Thermal-neutron boron reaction rate for a 1/v cross-section

Statement and conventions

An SRAM chip contains N10 nuclei of boron-10 and stands in a neutron beam. "Capture" means the neutron reaction of boron-10 whose charged products can flip a stored bit. The cross-section for this reaction is taken to follow the 1/v law,

σ(v) = σ0 v0 / v,  v0 = √(2kT0/m),

where m is the neutron mass, k is Boltzmann's constant and T0 is a reference temperature. Thus σ0 is the cross-section at the neutron energy kT0. In terms of the energy E = mv²/2 the same law reads σ(E) = σ0 √(kT0/E).

The neutron density is n, and the fraction of this density with speeds between v and v + dv is f(v) dv. The flux Φ is the density-weighted sum of speeds,

Φ = n ∫₀^∞ v f(v) dv.

For a parallel beam, Φ is also the number of neutrons that cross a unit area perpendicular to the beam per unit time. The flux is called Maxwellian at temperature T when

f(v) = (4/√π) (v²/u³) exp(−v²/u²),  u = √(2kT/m).

Here T describes the neutron spectrum and is not the temperature of the chip. The capture rate in the whole chip is then

R = N10 Φ σ0 (√π/2) √(T0/T).

If a capture causes an upset with mean probability p, the soft-error rate is S = pR.

First derivation: density and a constant rate coefficient

This route starts from one boron nucleus and asks how often neutrons react with it. Let the nucleus have velocity w, and consider the neutrons with velocities near v, whose density is dn. Their speed relative to the nucleus is g = |v − w|. As seen from the nucleus, these neutrons stream past at speed g. Those that react during a time dt come from a volume σ(g) g dt, so their expected number is

dn σ(g) g dt.

The cross-section depends on the relative speed, and the 1/v law gives

σ(g) g = (σ0 v0/g) g = σ0 v0.

The relative speed has cancelled. Every velocity class therefore contributes in proportion to its density alone, with the same coefficient σ0 v0. Summing over the classes gives the capture rate per nucleus, n σ0 v0, and for N10 nuclei

R = N10 n σ0 v0.

This expression contains neither the temperature of the neutrons nor the motion of the nuclei. The temperature enters when the density is replaced by the flux. By the definition of flux, Φ = n v̄, where v̄ is the density-weighted mean speed. With y = v/u,

v̄ = (4u/√π) ∫₀^∞ y³ exp(−y²) dy.

The substitution z = y² turns the integral into

(1/2) ∫₀^∞ z exp(−z) dz = 1/2,

and hence

v̄ = 2u/√π.

The density is n = Φ/v̄ = √π Φ/(2u). Inserting it into the rate gives

R = N10 Φ σ0 (√π/2) (v0/u).

Since v0/u = √(2kT0/m) / √(2kT/m) = √(T0/T), this is

R = N10 Φ σ0 (√π/2) √(T0/T).

Second derivation: neutrons counted one by one from the moderator

This route uses neither the density at the chip nor a mean speed. It follows individual neutrons from the moderator and averages their capture probabilities.

Let the neutrons inside the moderator form an equilibrium gas at temperature T, and let them leave through a flat opening whose normal is the z axis. The number leaving per unit time with given velocity components is proportional to

v_z exp[−m(v_x² + v_y² + v_z²)/(2kT)] dv_x dv_y dv_z,  v_z > 0.

The factor v_z appears because faster neutrons reach the opening from a deeper layer in a given time. Define two dimensionless energies, one for the motion along the normal and one for the motion across it:

a = m v_z²/(2kT),  b = m(v_x² + v_y²)/(2kT).

Since v_z dv_z is proportional to da, the variable a has the probability density exp(−a). In the transverse plane, polar coordinates give an area element proportional to v_t dv_t, with v_t² = v_x² + v_y². This is proportional to db, so b has the probability density exp(−b). The two variables are independent, and the total energy of an emerging neutron is

E = kT x,  x = a + b.

The beam contains the neutrons that leave within a narrow cone about the normal. In spherical coordinates the emission rate is proportional to

[v³ exp(−v²/u²) dv] [cos θ sin θ dθ dφ].

It is a product of a speed factor and an angle factor. Selecting a cone of directions therefore leaves the distribution of speed, and with it the distribution of x, unchanged. In steady field-free flight with a transmission that does not depend on speed, the neutrons that arrive at the chip have this same distribution of x.

Let the beam fall perpendicularly and uniformly on a chip of area A, and let the nuclei be at rest. A neutron of energy E meets a total reaction area N10 σ(E) spread over A, without mutual shadowing. Its capture probability is N10 σ(E)/A. Since ΦA neutrons arrive per unit time,

R = ΦA (N10/A) ⟨σ⟩ = N10 Φ ⟨σ⟩,

where the angle brackets denote an average over arriving neutrons. The cross-section of one neutron is

σ = σ0 √(kT0/(kT x)) = σ0 √(T0/T) x^(−1/2),

so the remaining task is the average M = ⟨x^(−1/2)⟩.

An inverse square root can be written as a superposition of exponentials. The substitution s = q²/x gives

∫₀^∞ s^(−1/2) exp(−sx) ds = (2/√x) ∫₀^∞ exp(−q²) dq = √π x^(−1/2).

The average of each exponential factorises because a and b are independent:

⟨exp(−sx)⟩ = ⟨exp(−sa)⟩ ⟨exp(−sb)⟩ = [1/(1 + s)]².

All integrands are positive, so the average and the integral over s may be interchanged:

M = (1/√π) ∫₀^∞ s^(−1/2) (1 + s)^(−2) ds.

Now put s = tan²θ. Then ds = 2 tan θ (1 + tan²θ) dθ, and the integral becomes

2 ∫₀^(π/2) cos²θ dθ = π/2.

Therefore M = √π/2, the mean cross-section is

⟨σ⟩ = σ0 (√π/2) √(T0/T),

and R = N10 Φ ⟨σ⟩ is the stated capture rate.

From captures to soft errors

Both routes give every nucleus the same capture rate, R/N10. Let p_i be the probability that a capture in nucleus i causes an upset, independent of the energy of the captured neutron. If captures act separately, the upset rate is

S = Σ_i p_i R/N10 = pR,

where p is the mean of p_i over all N10 nuclei. The positions of the nuclei relative to the memory cells enter through p, while the neutron spectrum enters through R.

What each route assumes

Both routes assume that the 1/v law holds across the spectrum, that the spectrum is Maxwellian with total flux Φ, that N10 stays constant during the exposure, and that every nucleus receives the same unattenuated flux.

The first route assumes in addition that the cross-section is a function of relative speed and that the neutron density is the same at every nucleus. It does not require the nuclei to be at rest, the neutrons to be parallel, or the source to be specified. Its Maxwellian assumption enters at one point, the mean speed. Before that point the result for any spectrum with a finite mean speed is

R = N10 Φ σ0 v0/v̄.

The second route assumes nuclei at rest, an equilibrium neutron gas behind the opening, field-free flight, speed-independent transmission, and a uniform beam at perpendicular incidence. It does not require a density to be defined at the chip. Its Maxwellian assumption enters through the two exponential distributions. Before they are used, the result is

R = N10 Φ σ0 v0 ⟨1/v⟩,

with the average taken over arriving neutrons.

The two general forms agree. Arriving neutrons are weighted by v f(v)/v̄, so

⟨1/v⟩ = ∫₀^∞ (1/v) [v f(v)/v̄] dv = 1/v̄.

An average over arriving neutrons and an average over the density are therefore different operations, and each route uses its own weight throughout.

A model SRAM in a cold beam

Take a beam with a Maxwellian spectrum at T = 40 K and a flux Φ = 10⁷ cm⁻² s⁻¹, and choose T0 = 300 K. The model chip has an area of 1 cm², an assumed number N10 = 10¹⁵ of boron-10 nuclei, an assumed cross-section σ0 = 4 × 10⁻²¹ cm² at energy kT0, and an assumed upset probability p = 0.001 per capture. The rates below belong to this model.

The first route gives the following steps:

Reference speed: v0 = 2220 m/s
Mean speed in the beam: v̄ = 916 m/s
Neutron density: n = Φ/v̄ = 109 cm⁻³
Capture rate: R = N10 n σ0 v0 = 97.1 s⁻¹

The second route gives:

Temperature factor: √(T0/T) = 2.74
Complete factor: (√π/2) √(T0/T) = 2.43
Mean cross-section: ⟨σ⟩ = 9.71 × 10⁻²¹ cm²
Capture rate: R = N10 Φ ⟨σ⟩ = 97.1 s⁻¹

The soft-error rate is S = pR = 0.0971 s⁻¹, which corresponds to an expected 97.1 upsets in a run of 1000 s.

The assumption of unattenuated flux can be checked for a uniform layer with randomly placed nuclei. Let Y = N10 σ(E)/A. The capture probability with attenuation is 1 − exp(−Y), which lies between Y − Y²/2 and Y. The relative reduction of the rate is therefore at most ⟨Y²⟩/(2⟨Y⟩). With η = (N10 σ0/A) √(T0/T), one has Y = η x^(−1/2) and ⟨Y⟩ = η√π/2. The second moment needs

⟨1/x⟩ = ∫₀^∞ ⟨exp(−sx)⟩ ds = ∫₀^∞ (1 + s)^(−2) ds = 1,

so ⟨Y²⟩ = η². The relative reduction is at most η/√π, which is 6.2 × 10⁻⁶ for the model chip.

Consequences for comparing measurements

At fixed total flux, the capture rate varies as T^(−1/2). Replacing a Maxwellian beam at 300 K by one at 40 K with the same Φ multiplies the rate by 2.74. At fixed neutron density, R = N10 n σ0 v0 and the rate does not change.

Fixed flux and fixed density are compared in the plot of the model chip's capture rate against the spectrum temperature, with Φ held at 10⁷ cm⁻² s⁻¹ for one curve, n held at 109 cm⁻³ for the other, and N10, σ0 and T0 as above. The curves cross at the model beam's 40 K, where both give 97.1 s⁻¹. At 300 K the fixed-flux rate has fallen to 35.4 s⁻¹, while the fixed-density rate is unchanged.

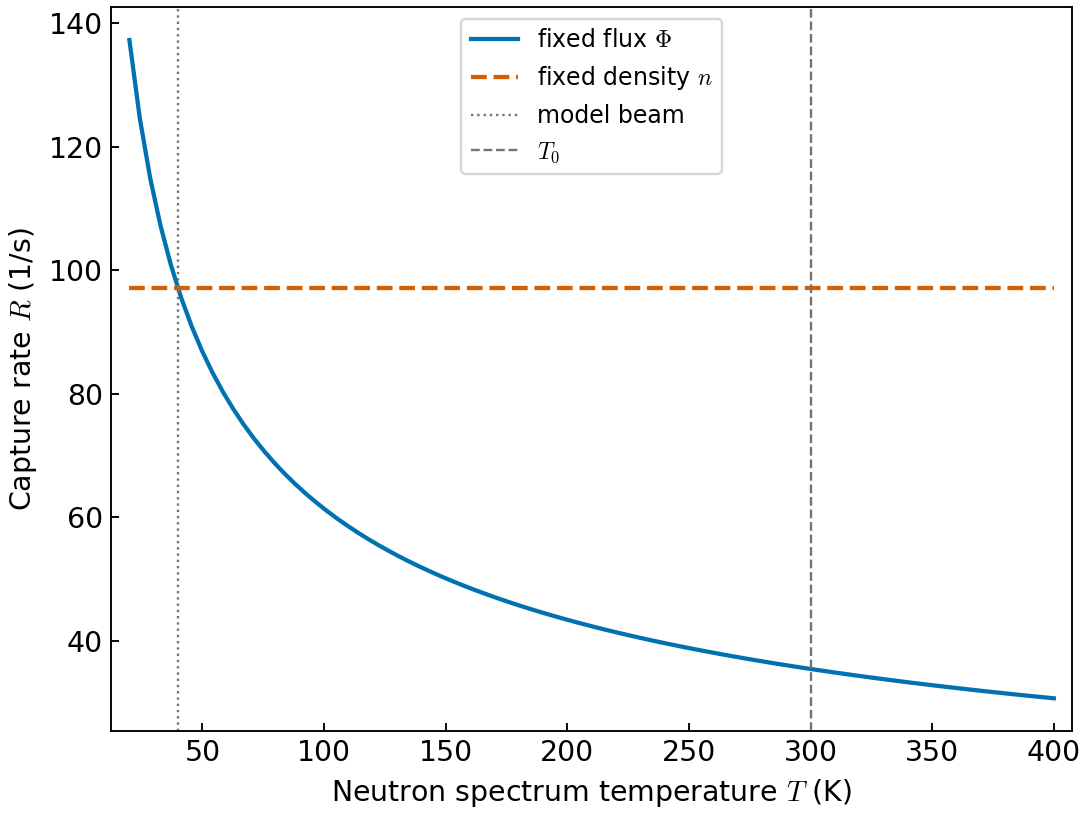

The mean cross-section is not the cross-section at energy kT. That value is σ0 √(T0/T), and using it would overstate the rate by the factor 2/√π, an excess of 12.8 percent. Setting σ(E) = ⟨σ⟩ shows that the energy which reproduces the mean is E = (4/π)kT.

A beam may also be specified by the equivalent flux Φ0 = n v0 instead of the total flux Φ. The two are related by

Φ0 = Φ (√π/2) √(T0/T),

and the capture rate is R = N10 Φ0 σ0. For the model beam, Φ0 = 2.43 × 10⁷ cm⁻² s⁻¹. The spectral factor is already contained in Φ0. Applying it a second time would multiply the calculated soft-error rate by a spurious factor of 2.43.